\section*{Conventions}

A model Si/SiGe double dot holds one electron in each dot. Each electron occupies a single orbital and valley state, so only the spins $\mathbf S_1,\mathbf S_2$ (in units of $\hbar$) remain. Their Zeeman energies $E_1>E_2$ are constant, both fields point along $z$, and the exchange energy $J(t)\ge 0$ is controlled by a gate. The Hamiltonian is
\begin{equation}
H=E_1S_{1z}+E_2S_{2z}+J(t)\left(\mathbf S_1\cdot\mathbf S_2-\tfrac14\right).
\end{equation}
Write $D=E_1-E_2$ and $\bar E=(E_1+E_2)/2$. The evolution is free of noise. Pauli matrices act in the ordered basis $|{\uparrow\downarrow}\rangle,|{\downarrow\uparrow}\rangle$, and angles are in radians. A ramp starts at $J=0$ at time $t=0$ and ends at $J=J_f>0$ at $t=T$.

\section*{Problem 1: The two-level problem}

Show that the antiparallel states form a closed two-level system. Find its energy splitting and its eigenstates.

\textbf{Solution.} $H$ commutes with $S_{1z}+S_{2z}$, so the antiparallel states do not couple to the parallel ones. The product $S_{1z}S_{2z}$ equals $-1/4$ in both antiparallel states, which gives the exchange term a diagonal part $-J/2$. The spin-flip part $\tfrac12(S_1^+S_2^-+S_1^-S_2^+)$ gives the off-diagonal element $J/2$. Hence
\begin{equation}
H_{\rm odd}=-\frac J2\,\mathbb 1+\frac D2\,\sigma_z+\frac J2\,\sigma_x .
\end{equation}
Define
\begin{equation}
W=\sqrt{D^2+J^2},\qquad \tan\theta=\frac JD,\qquad 0\le\theta<\frac\pi2 .
\end{equation}
Then $D=W\cos\theta$, $J=W\sin\theta$, and
\begin{equation}
H_{\rm odd}=-\frac J2\,\mathbb 1+\frac W2\left(\cos\theta\,\sigma_z+\sin\theta\,\sigma_x\right).
\end{equation}
The matrix in brackets has eigenvalues $\pm1$, so the splitting is $W$. The eigenstates are
\begin{equation}
|+\rangle=\begin{pmatrix}\cos(\theta/2)\\ \sin(\theta/2)\end{pmatrix},\qquad
|-\rangle=\begin{pmatrix}-\sin(\theta/2)\\ \cos(\theta/2)\end{pmatrix}.
\end{equation}
At $J=0$ they are $|{\uparrow\downarrow}\rangle$ and $|{\downarrow\uparrow}\rangle$. The term $-J/2$ multiplies both by the same phase and leaves transition probabilities unchanged. It is set aside until Problem 7.

\section*{Problem 2: The moving frame}

Write the Schr\"odinger equation for the amplitudes in the instantaneous eigenstates.

\textbf{Solution.} The columns of
\begin{equation}
R(\theta)=e^{-i\theta\sigma_y/2}=\begin{pmatrix}\cos(\theta/2)&-\sin(\theta/2)\\ \sin(\theta/2)&\cos(\theta/2)\end{pmatrix}
\end{equation}
are $|+\rangle$ and $|-\rangle$. Put $\psi=R\,\varphi$, so that $\varphi$ contains the two wanted amplitudes. Inserting this in $i\hbar\dot\psi=H\psi$ and multiplying by $R^\dagger$ gives
\begin{equation}
i\hbar\dot\varphi=\left(R^\dagger HR-i\hbar R^\dagger\dot R\right)\varphi .
\end{equation}
The first term is $(W/2)\sigma_z$. Since $\dot R=-\tfrac i2\dot\theta\,\sigma_yR$ and $R$ commutes with $\sigma_y$, the second term is $-\hbar\dot\theta\,\sigma_y/2$. Therefore
\begin{equation}
i\hbar\dot\varphi=\frac12\left(W\sigma_z-\hbar\dot\theta\,\sigma_y\right)\varphi .
\end{equation}
Transitions come from the term with $\dot\theta$. Its size relative to the splitting is the adiabaticity parameter
\begin{equation}
g=\frac{\hbar\dot\theta}{W}.
\end{equation}

\section*{Problem 3: The ramp of constant adiabaticity}

Find $J(t)$ for which $g>0$ stays constant, and the duration of the ramp.

\textbf{Solution.} With $W=D/\cos\theta$ the condition $\hbar\dot\theta=gW$ becomes
\begin{equation}
\cos\theta\,\frac{d\theta}{dt}=\frac{gD}{\hbar}.
\end{equation}
The left side is the time derivative of $\sin\theta$. With $\theta(0)=0$,
\begin{equation}
\sin\theta=s,\qquad s=\frac{gDt}{\hbar}.
\end{equation}
Since $J=D\tan\theta$, the pulse shape is
\begin{equation}
J(t)=\frac{D\,s}{\sqrt{1-s^2}},\qquad 0\le s<1 .
\end{equation}
The final angle $\theta_f=\arctan(J_f/D)$ is reached at
\begin{equation}
T=\frac{T_0}{g},\qquad T_0=\frac{\hbar\sin\theta_f}{D}.
\end{equation}
For a fixed end point, $g$ and $T$ are thus inversely proportional.

\section*{Problem 4: The exact diabatic probability}

The system starts in one eigenstate at $J=0$. Find the probability $P$ that it is in the other instantaneous eigenstate at the end of the ramp.

\textbf{Solution.} Insert $\hbar\dot\theta=gW$ in the equation of Problem 2:
\begin{equation}
i\hbar\dot\varphi=\frac W2\left(\sigma_z-g\sigma_y\right)\varphi .
\end{equation}
The matrix is now constant, and the time dependence sits in the common factor $W$. Use $\theta$ as the variable. From $W\,dt/\hbar=d\theta/g$,
\begin{equation}
i\frac{d\varphi}{d\theta}=\frac1{2g}\left(\sigma_z-g\sigma_y\right)\varphi ,
\end{equation}
so the propagator is
\begin{equation}
U=\exp\left[-\frac{i\theta_f}{2g}\left(\sigma_z-g\sigma_y\right)\right].
\end{equation}
Because $\sigma_y$ and $\sigma_z$ anticommute, $(\sigma_z-g\sigma_y)^2=(1+g^2)\mathbb 1$. The exponential series then splits into a cosine and a sine:
\begin{equation}
U=\cos\chi\,\mathbb 1-i\,\frac{\sigma_z-g\sigma_y}{\sqrt{1+g^2}}\,\sin\chi,\qquad
\chi=\frac{\sqrt{1+g^2}\,\theta_f}{2g}.
\end{equation}
The element from $|+\rangle$ to $|-\rangle$ contains $(\sigma_y)_{21}=i$ and equals $-g\sin\chi/\sqrt{1+g^2}$. The element for the opposite transition has the same modulus. Hence, for either initial eigenstate,
\begin{equation}
P=\frac{g^2}{1+g^2}\,\sin^2\left[\frac{\sqrt{1+g^2}\,\theta_f}{2g}\right].
\end{equation}
No expansion in $g$ was made. The rate $\dot\theta$ jumps at both ends of the ramp, but $\theta$ itself is continuous there. So $R(\theta)$ and $\varphi$ are continuous too, and the jumps add no further transition.

\section*{Problem 5: Sudden limit, bound and zeros}

(a) Check $P$ for an infinitely fast ramp. (b) Give a bound on $P$ that does not depend on $\theta_f$. (c) Find the durations at which $P$ vanishes.

\textbf{Solution.} (a) For $g\to\infty$ the prefactor tends to 1 and $\chi\to\theta_f/2$, so
\begin{equation}
P\to\sin^2(\theta_f/2).
\end{equation}
This is the squared overlap of the initial state $|{\uparrow\downarrow}\rangle$ with the final $|-\rangle$, as it must be when the state has no time to change.

(b) The squared sine is at most 1, hence
\begin{equation}
P\le\frac{g^2}{1+g^2}.
\end{equation}
The right side increases with $g$. To guarantee $P\le P_{\max}$, with $0<P_{\max}<1$, it suffices that
\begin{equation}
g\le\sqrt{\frac{P_{\max}}{1-P_{\max}}},\qquad\text{that is,}\qquad
T\ge T_0\sqrt{\frac{1-P_{\max}}{P_{\max}}} .
\end{equation}

(c) For finite $g>0$, $P=0$ requires $\chi=n\pi$ with $n=1,2,\dots$; the value $n=0$ is excluded because $\chi>0$. Squaring $\sqrt{1+g^2}\,\theta_f=2\pi n g$ and solving for $g$ gives
\begin{equation}
g_n=\frac{\theta_f}{\sqrt{4\pi^2n^2-\theta_f^2}},\qquad
T_n=\frac{\hbar\sin\theta_f}{D\,\theta_f}\sqrt{4\pi^2n^2-\theta_f^2}.
\end{equation}
The shortest error-free ramp has $n=1$. Since $\sin\theta_f<\theta_f$ and the root is then smaller than $2\pi$, it obeys $T_1<2\pi\hbar/D=h/D$. Between two neighbouring zeros $P$ is positive, so a longer ramp can have a larger error than a shorter one.

\section*{Problem 6: Tolerance in the duration}

The ramp is stretched to $T=T_1(1+\epsilon)$ with its end point $\theta_f$ and its functional form kept. Find $P$ to second order in $\epsilon$.

\textbf{Solution.} With $g=T_0/T$ the exact result reads
\begin{equation}
P=\frac{\sin^2\chi}{1+(T/T_0)^2},\qquad
\chi=\frac{\theta_f}{2}\sqrt{1+\left(\frac{T}{T_0}\right)^2}.
\end{equation}
At $T=T_1$ we have $\chi=\pi$, so
\begin{equation}
1+\left(\frac{T_1}{T_0}\right)^2=\frac{4\pi^2}{\theta_f^2}.
\end{equation}
Differentiating $\chi$ with respect to $\epsilon$ at $\epsilon=0$ gives
\begin{equation}
\frac{d\chi}{d\epsilon}=\frac{\theta_f}{2}\,\frac{(T_1/T_0)^2}{\sqrt{1+(T_1/T_0)^2}}
=\pi\left(1-\frac{\theta_f^2}{4\pi^2}\right).
\end{equation}
Near $\chi=\pi$, $\sin^2\chi$ equals $(\chi-\pi)^2$ to second order. The denominator may be taken at $\epsilon=0$, because the numerator is already of second order. Thus
\begin{equation}
P=\frac{\theta_f^2}{4}\left(1-\frac{\theta_f^2}{4\pi^2}\right)^2\epsilon^2+O(\epsilon^3).
\end{equation}
The error has no term linear in $\epsilon$.

\section*{Problem 7: A controlled-phase gate from two ramps}

The exchange is ramped up with $g=g_1$, held at $J_f$ for a time $t_h$, and ramped down by the time-reversed pulse. Show that the gate is diagonal, and choose $t_h$ so that it is a controlled-$Z$ gate up to single-spin $z$ rotations and a global phase.

\textbf{Solution.} On the way up, $\chi=\pi$ gives $U=-\mathbb 1$. On the way down $\dot\theta$ changes sign, so $\sigma_z-g\sigma_y$ is replaced by $\sigma_z+g\sigma_y$. Its square is the same and $\chi$ is again $\pi$, so this propagator is $-\mathbb 1$ as well. During the hold $\dot\theta=0$. Since $R=\mathbb 1$ at the start and at the end, the antiparallel block of the gate is
\begin{equation}
U_{\rm odd}=e^{i\Phi/2}\exp\left(-\frac{iW_ft_h}{2\hbar}\sigma_z\right),\qquad
\Phi=\frac1\hbar\int J\,dt ,
\end{equation}
where $W_f=\sqrt{D^2+J_f^2}$, the integral covers the whole pulse, and the factor $e^{i\Phi/2}$ comes from the term $-J/2$ set aside in Problem 1. The block is diagonal. The parallel states have energies $\pm\bar E$, because the exchange term vanishes on them, and they acquire opposite phases.

Label the spins by bits $a,b$, with 0 for up and 1 for down. The four phases of any diagonal gate can be written as
\begin{equation}
\phi_{ab}=\alpha+\beta a+\gamma b+\kappa ab,\qquad
\kappa=\phi_{00}+\phi_{11}-\phi_{01}-\phi_{10}.
\end{equation}
Here $\alpha$ is a global phase, and $\beta,\gamma$ are removed by single-spin $z$ rotations. The controlled-$Z$ gate has $\kappa=\pi$ modulo $2\pi$. For the present pulse $\phi_{00}+\phi_{11}=0$ and $\phi_{01}+\phi_{10}=\Phi$, so $\kappa=-\Phi$ and the choice $\Phi=\pi$ suffices.

The contribution of one ramp follows from $dt=\hbar\cos\theta\,d\theta/(gD)$ and $J=D\tan\theta$:
\begin{equation}
\frac1\hbar\int_0^TJ\,dt=\frac1g\int_0^{\theta_f}\sin\theta\,d\theta=\frac{1-\cos\theta_f}{g}.
\end{equation}
The ramp down contributes the same amount. Setting the total phase equal to $\pi$ gives
\begin{equation}
t_h=\frac{\hbar}{J_f}\left[\pi-\frac{2(1-\cos\theta_f)}{g_1}\right],
\end{equation}
provided that the bracket is not negative.

\section*{Problem 8: Application to the Si/SiGe double dot}

The double dot has $D/h=100$ MHz and is ramped to $J_f=0.2\,D$.

(a) Find the shortest error-free ramp. (b) Compare ramps of 5, 10 and 15 ns. (c) Find the duration beyond which $P$ is guaranteed to stay at or below 0.01 percent. (d) Find the error if the ramp of part (a) is 2 percent too long. (e) Find the duration of the controlled-phase gate.

\textbf{Solution.} (a) The final exchange is $J_f/h=20$ MHz and the final angle is $\theta_f=\arctan(0.2)=0.1974$. The time scale of Problem 3 is $T_0=0.312$ ns. With $n=1$, Problem 5 gives
\begin{equation}
g_1=0.0314,\qquad T_1=9.93\ \text{ns}.
\end{equation}
This is below $h/D=10$ ns, as the inequality of Problem 5 demands.

(b) Each duration fixes $g=T_0/T$. The exact $P$ and its bound $g^2/(1+g^2)$, both in parts per million, are

\begin{center}
\begin{tabular}{cccc}
$T$ (ns) & $g$ & $P$ (parts per million) & bound (parts per million)\\
\hline
5 & 0.0624 & 3880 & 3880\\
10 & 0.0312 & 0.473 & 973\\
15 & 0.0208 & 432 & 433
\end{tabular}
\end{center}

The ramp of 10 ns has a smaller error than the slower ramp of 15 ns, because it lies close to the first zero of the sine.

Replacing the squared sine by 1, as in part (b) of Problem 5, turns the exact $P$ into its bound; both are plotted against the ramp duration $T$ for $D/h=100$ MHz and $J_f=0.2\,D$. The exact $P$ vanishes at $T_1$, then rises again to touch the bound before the next zero, while the bound falls steadily.

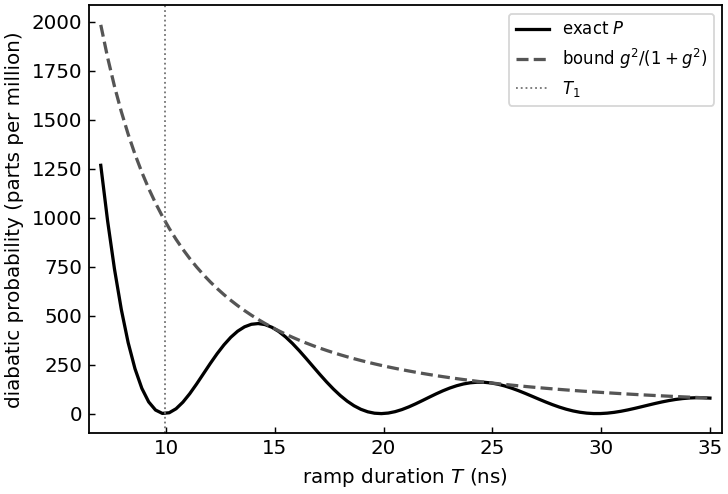

(c) The bound requires $g\le 0.0100$, hence
\begin{equation}
T\ge 31.2\ \text{ns}.
\end{equation}
This guarantee uses no knowledge of the phase $\chi$. Its price is a ramp longer than $T_1$ by the factor 3.14.

(d) The quadratic formula of Problem 6 with $\epsilon$ equal to 2 percent gives $P=3.89$ parts per million. The exact formula gives 3.73 parts per million.

(e) The two ramps together contribute the phase $2(1-\cos\theta_f)/g_1=1.24$. This is less than $\pi$, so a hold time exists:
\begin{equation}
t_h=15.2\ \text{ns},\qquad 2T_1+t_h=35.0\ \text{ns}.
\end{equation}
In the noise-free model, this pulse gives the controlled-$Z$ gate, up to single-spin $z$ rotations and a global phase, with zero diabatic error.